# Segregation coefficient and diffusivity of boron from the depletion under a growing oxide

## Model and readings

I want two numbers for boron in silicon under dry oxidation at 1200 °C: the segregation coefficient $m$ and the diffusivity $D$. I infer them as parameters of the following model, whose premises set the range of validity of everything below.

- The silicon is a half-space with a planar surface. At $t=0$ it is bare and holds a uniform boron concentration $C_b$. Boron diffuses in it with a constant $D$.
- The oxide thickness is $X=\sqrt{Bt}$ from $t=0$ on, with constant $B$. Growing a thickness $X$ consumes a thickness $aX$ of silicon, and I assume $a$ = 0.44.
- Boron neither diffuses in the oxide nor escapes to the gas.
- The interface is in local equilibrium, $m=C_s/C_{ox}$. Here $C_s$ is the concentration on the silicon side and $C_{ox}$ that on the oxide side, each per unit volume of its own phase.

The readings are made for this exercise and rounded as data are. Far below the interface the concentration reads $C_b$ = 1.00 × 10¹⁷ cm⁻³. For two oxidation times I have the oxide thickness, the surface concentration $C_s$, and the concentration $C_1$ at a depth $z_1$ = 1500 nm below the oxide–silicon interface.

| Reading | Run 1 | Run 2 |
|---|---|---|
| $t$ (s) | 14400 | 57600 |
| $X$ (nm) | 424 | 851 |
| $C_s$ (cm⁻³) | 4.81 × 10¹⁶ | 4.77 × 10¹⁶ |
| $C_1$ (cm⁻³) | 7.63 × 10¹⁶ | 6.36 × 10¹⁶ |

I take the errors as independent, with relative standard errors $\epsilon_C$ = 1 % for each concentration, $\epsilon_X$ = 1 % for the thickness and $\epsilon_z$ = 2 % for the depth. The times are taken as free of error. I infer the parameters from run 1 and hold run 2 back as a check.

## The forward problem

Let $y$ run into the wafer from the original silicon surface. The interface lies at $y=aX$, and beyond it $\partial_tC=D\,\partial_y^2C$. Both the interface position and the diffusion length $\ell=2\sqrt{Dt}$ grow as $\sqrt t$, so their ratio is a constant:

$$L=\frac{aX}{\ell}=\frac a2\sqrt{\frac BD}. \tag{1}$$

The interface moves with the speed $v=a\,dX/dt=L\sqrt{D/t}$.

In a time $dt$ it sweeps through silicon that holds $C_sv\,dt$ atoms per unit area, and diffusion brings it a further $D\,\partial_yC\,dt$. The new oxide is $v\,dt/a$ thick and takes up $(C_s/m)\,v\,dt/a$. Equating supply and uptake gives the boundary condition

$$D\,\partial_yC\big|_{y=aX}=k\,v\,C_s,\qquad k=\frac1{am}-1. \tag{2}$$

I try $C=C_b-A\,\mathrm{erfc}(y/\ell)$ with a constant $A$. This solves the diffusion equation and tends to $C_b$ both at great depth and for $t\to0$ at fixed $y>0$. At the interface it gives $C_s=C_b-A\,\mathrm{erfc}\,L$, and (2) becomes

$$A\,e^{-L^2}\sqrt{\frac{D}{\pi t}}=k\,L\sqrt{\frac Dt}\;C_s .$$

The time cancels, so a constant $A=\sqrt\pi\,kLe^{L^2}C_s$ meets the boundary condition at all $t>0$. Putting it into the expression for $C_s$, I get

$$\frac{C_s}{C_b}=\frac1{1+k\,G(L)},\qquad G(L)=\sqrt\pi\,L\,e^{L^2}\mathrm{erfc}\,L. \tag{3}$$

The surface concentration does not depend on time. Every layer of oxide is therefore laid down with the same concentration $C_s/m$, which it keeps. At a depth $z=y-aX$ below the interface the profile is

$$C_b-C(z)=(C_b-C_s)\,\frac{\mathrm{erfc}(L+z/\ell)}{\mathrm{erfc}\,L}. \tag{4}$$

As a check I count atoms. Since $\int_L^\infty\mathrm{erfc}\,x\,dx=L\,\mathrm{erfc}(L)\,(1/G-1)$, the dose missing from the remaining silicon is

$$Q=aX(C_b-C_s)\left(\frac1G-1\right)=\frac{XC_s}{m}-aXC_b ,$$

where the second form uses (3). This is the content of the oxide minus what the consumed silicon held, so boron is conserved.

For the inversion I need two monotonic functions. Define

$$J(x)=\int_0^\infty e^{-s^2-2xs}\,ds=\frac{\sqrt\pi}{2}\,e^{x^2}\mathrm{erfc}\,x .$$

Then $G(x)=2xJ(x)$, and the substitution $w=2xs$ gives

$$G(x)=\int_0^\infty e^{-w-w^2/(4x^2)}\,dw .$$

The integrand rises with $x$, so $G$ rises strictly from 0 to 1 as $x$ runs from 0 to infinity. The second function is

$$h(x)=-\frac{d\ln\mathrm{erfc}\,x}{d\ln x}=\frac{x}{J(x)}=\frac{2x^2}{G(x)}. \tag{5}$$

It rises strictly too, because $x$ rises while $J$ falls.

## What the surface reading leaves open

The thickness of run 1 gives $B=X^2/t$ = 1.25 × 10⁻¹³ cm²/s, and the surface ratio is $C_s/C_b$ = 0.481. The ratio is below 1, so by (3) $k$ is positive and $am<1$. Solving (3) for the segregation coefficient gives

$$k=\frac{C_b/C_s-1}{G(L)},\qquad m=\frac1{a(1+k)}. \tag{6}$$

This is one relation between two unknowns, since $L$ contains $D$. An assumed trial value $D$ = 10⁻¹³ cm²/s gives $m$ = 0.541, and an assumed trial value $D$ = 10⁻¹¹ cm²/s gives $m$ = 0.0859. Both pairs reproduce the surface reading. As $G$ runs through its range, $m$ covers the whole interval

$$0<m<\frac{C_s}{aC_b},$$

whose upper end is 1.09.

The surface reading of run 2 cannot choose among these pairs. Equation (3) contains no time, so that reading estimates the same product $kG(L)$ again. I need a quantity that depends on the diffusion length, and $C_1$ is one.

## Inversion with the reading at depth

I divide the deficit at $z_1$ by the deficit at the surface. With $\ell=aX/L$, equation (4) gives

$$\rho\equiv\frac{C_b-C_1}{C_b-C_s}=\frac{\mathrm{erfc}(\lambda L)}{\mathrm{erfc}\,L},\qquad \lambda=1+\frac{z_1}{aX}. \tag{7}$$

The segregation coefficient has dropped out. The readings fix $\rho$ and $\lambda$, which leaves $L$ as the single unknown.

To see that there is one root, I write $h_0=h(L)$ and $h_1=h(\lambda L)$. By (5) the logarithmic slope of the erfc ratio at fixed $\lambda$ is $-\Delta$, where $\Delta=h_1-h_0$. This $\Delta$ is positive because $\lambda>1$ and $h$ rises. The ratio tends to 1 for $L\to0$. It also equals $e^{-(\lambda^2-1)L^2}J(\lambda L)/J(L)$, which is smaller than its exponential factor and so tends to 0 for large $L$. Any readings with $C_s<C_1<C_b$ therefore give one and only one $L$. From it (6) gives $m$, and (1) gives

$$D=\frac{a^2X^2}{4L^2t}. \tag{8}$$

Run 1 has $\rho$ = 0.457 and $\lambda$ = 9.04. Solving (7) numerically, I find $L$ = 0.0625, and from it $G$ = 0.103, $k$ = 10.4 and $\ell$ = 2990 nm. The inferred parameters of the model are

**$m$ = 0.199 and $D$ = 1.55 × 10⁻¹² cm²/s.**

They imply an oxide concentration of 2.42 × 10¹⁷ cm⁻³ and a missing dose $Q$ = 8.40 × 10¹² cm⁻² after run 1.

## How the errors carry through

I work to first order and write $\delta q=dq/q$ for the relative change of any quantity $q$. I let $a$ vary as well, to see what its assumed value costs. With

$$u_s=\frac{C_s}{C_b-C_s},\qquad u_1=\frac{C_1}{C_b-C_1},$$

the definition of $\rho$ gives

$$\delta\rho=u_s(\delta C_s-\delta C_b)-u_1(\delta C_1-\delta C_b).$$

The erfc ratio in (7) and the definition of $\lambda$ give

$$\delta\rho=-\Delta\,\delta L-h_1\,\delta\lambda,\qquad \delta\lambda=\left(1-\frac1\lambda\right)(\delta z_1-\delta X-\delta a).$$

I equate the two forms of $\delta\rho$ and set $p=h_1(1-1/\lambda)/\Delta$:

$$\delta L=\frac{u_1(\delta C_1-\delta C_b)-u_s(\delta C_s-\delta C_b)}{\Delta}+p\,(\delta X+\delta a-\delta z_1). \tag{9}$$

Equation (8) then gives the change of the diffusivity,

$$\delta D=2\,(\delta X+\delta a-\delta L). \tag{10}$$

For $m$ I need the logarithmic slope of $G$. From its definition and (5) it is $g=d\ln G/d\ln L=1+2L^2-h_0$. The first part of (6) gives $\delta k=(1+u_s)(\delta C_b-\delta C_s)-g\,\delta L$. The second gives $\delta m=-\delta a-\kappa\,\delta k$, with $\kappa=k/(1+k)$. Together,

$$\delta m=-\delta a+\kappa(1+u_s)(\delta C_s-\delta C_b)+\kappa g\,\delta L. \tag{11}$$

At the solution $u_s$ = 0.927, $u_1$ = 3.22, $\Delta$ = 1.02, $p$ = 0.956, $g$ = 0.932 and $\kappa$ = 0.913. Inserting (9) into (10) and (11), I collect the coefficients in $\delta D=\sum_qS^D_q\,\delta q$ and $\delta m=\sum_qS^m_q\,\delta q$:

| $q$ | $S^D_q$ | $S^m_q$ |
|---|---|---|
| $C_s$ | 1.82 | 0.98 |
| $C_1$ | -6.34 | 2.70 |
| $C_b$ | 4.51 | -3.68 |
| $z_1$ | 1.91 | -0.81 |
| $X$ | 0.09 | 0.81 |
| $a$ | 0.09 | -0.19 |

In each column the three concentration coefficients sum to zero before rounding. A calibration factor common to all concentrations thus leaves $m$ and $D$ unchanged, as it must, since (6) and (7) contain concentration ratios.

At fixed $a$ the independent errors add in quadrature. The relative standard errors and the correlation coefficient are

$$\sigma_D^2=\sum_q(S^D_q\epsilon_q)^2,\qquad \sigma_m^2=\sum_q(S^m_q\epsilon_q)^2,\qquad c_{mD}=\frac{\sum_qS^m_qS^D_q\,\epsilon_q^2}{\sigma_m\sigma_D},$$

with the sums over the five readings. I get $\sigma_D$ = 8.9 % and $\sigma_m$ = 5.0 %. In absolute terms $m$ = 0.199 ± 0.010, and the standard error of $D$ is 1.4 × 10⁻¹³ cm²/s. The largest share of the variance of $D$, 51 %, comes from $C_1$. The largest share for $m$, 54 %, comes from $C_b$.

The correlation is negative, $c_{mD}$ = −0.86: a larger $D$ lowers $L$ and $G$, and the same surface depletion then needs a smaller $m$. Eliminating $\delta L$ between (10) and (11) at fixed $a$ gives

$$\delta m+\frac{\kappa g}{2}\,\delta D=\kappa(1+u_s)(\delta C_s-\delta C_b)+\kappa g\,\delta X .$$

Neither $C_1$ nor $z_1$ appears on the right. The product $mD^{\kappa g/2}$, with its exponent held at 0.425, has a relative standard error of 2.6 %, smaller than that of either parameter. Keeping this product constant is the local form of the curve (6) that the surface reading defines.

The assumed $a$ adds a systematic error. If I raise it by an assumed 5 %, the first-order changes are 0.44 % in $D$ and −0.94 % in $m$. Both are smaller in magnitude than the change of $a$, and the coefficients $S^D_a=2(1-p)$ and $S^m_a=\kappa gp-1$ show why. For $L\to0$ at fixed $z_1/\ell$ and fixed $C_s/C_b$, $h_0$ vanishes while $\lambda$ and $k$ diverge. Then $p$, $g$ and $\kappa$ tend to 1, and both coefficients tend to zero.

To check the linearisation on the largest coefficient, I solve (7) afresh with $C_1$ raised and lowered by one standard error. Then $\ln D$ changes by -0.0629 and 0.0639, against the first-order values -0.0634 and 0.0634. The two estimates agree to within a tenth of the shift.

## The choice of depth

Written out with (9) and (10), the variance of the diffusivity is

$$\sigma_D^2=4\left[\frac{u_s^2+u_1^2+(u_1-u_s)^2}{\Delta^2}\,\epsilon_C^2+p^2\epsilon_z^2+(1-p)^2\epsilon_X^2\right]. \tag{12}$$

I now vary $z_1$ along the inferred profile, keeping the relative errors fixed. For $z_1\to0$ the two concentration readings merge, $\Delta$ vanishes and (12) diverges. At large depth $1+u_1$ is proportional to $1/\rho$ and grows at least as fast as $e^{(\lambda^2-1)L^2}$. Meanwhile $\Delta<h_1<2\lambda^2L^2/G(L)$ grows no faster than $\lambda^2$, so (12) diverges again. A minimum lies between.

Minimising (12) numerically gives $z_1/\ell$ = 0.51, a depth of 1520 nm, where $\sigma_D$ = 8.9 %. At a third of the depth I used, $\sigma_D$ would be 14 %, and at twice that depth 13 %. Moving my reading to the best depth would lower $\sigma_D$ by less than a fiftieth of its value.

## The run held back

With $B$, $m$ and $D$ fixed by run 1, equations (3) and (4) predict run 2 without further adjustment. The time is four times as long, so $X$ and $\ell$ double and $C_s$ stays the same. The concentration at $z_1$ falls to the value that run 1 had at $z_1/2$.

| Quantity | Predicted | Read | Reading relative to prediction (%) |
|---|---|---|---|
| $X$ (nm) | 848 | 851 | 0.4 |
| $C_s$ (cm⁻³) | 4.81 × 10¹⁶ | 4.77 × 10¹⁶ | -0.8 |
| $C_1$ (cm⁻³) | 6.33 × 10¹⁶ | 6.36 × 10¹⁶ | 0.5 |

Each difference is smaller than the standard error of the reading. The first row checks the parabolic growth law, the second the constancy of the surface concentration, and the third the shape and widening of the profile.

Compared with the profile (4) of run 1 at 14400 s, the one predicted for run 2 at 57600 s starts from the same surface concentration and is twice as wide. I plot both against the depth $z$, with $m$ = 0.199, $D$ = 1.55 × 10⁻¹² cm²/s and $B$ = 1.25 × 10⁻¹³ cm²/s held fixed, together with the readings at the interface and at $z_1$. The curve of run 1 passes through its readings by construction, while that of run 2 meets its readings within their standard errors without any adjustment.

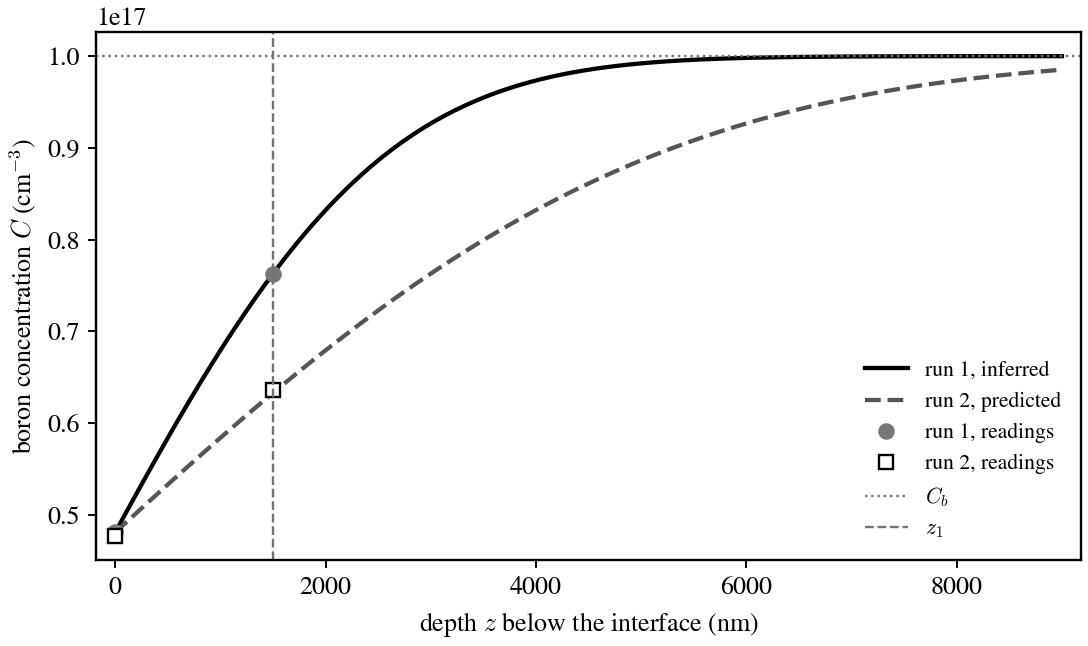

The readings of both runs were made from (3) and (4) with the listed $C_b$ and the assumed values $m$ = 0.2, $D$ = 1.5 × 10⁻¹² cm²/s and $B$ = 1.25 × 10⁻¹³ cm²/s. They were then displaced by less than their standard errors and rounded. My inferred $m$ differs from its generating value by -0.7 % and my inferred $D$ by 3.2 %, each within the standard error derived above.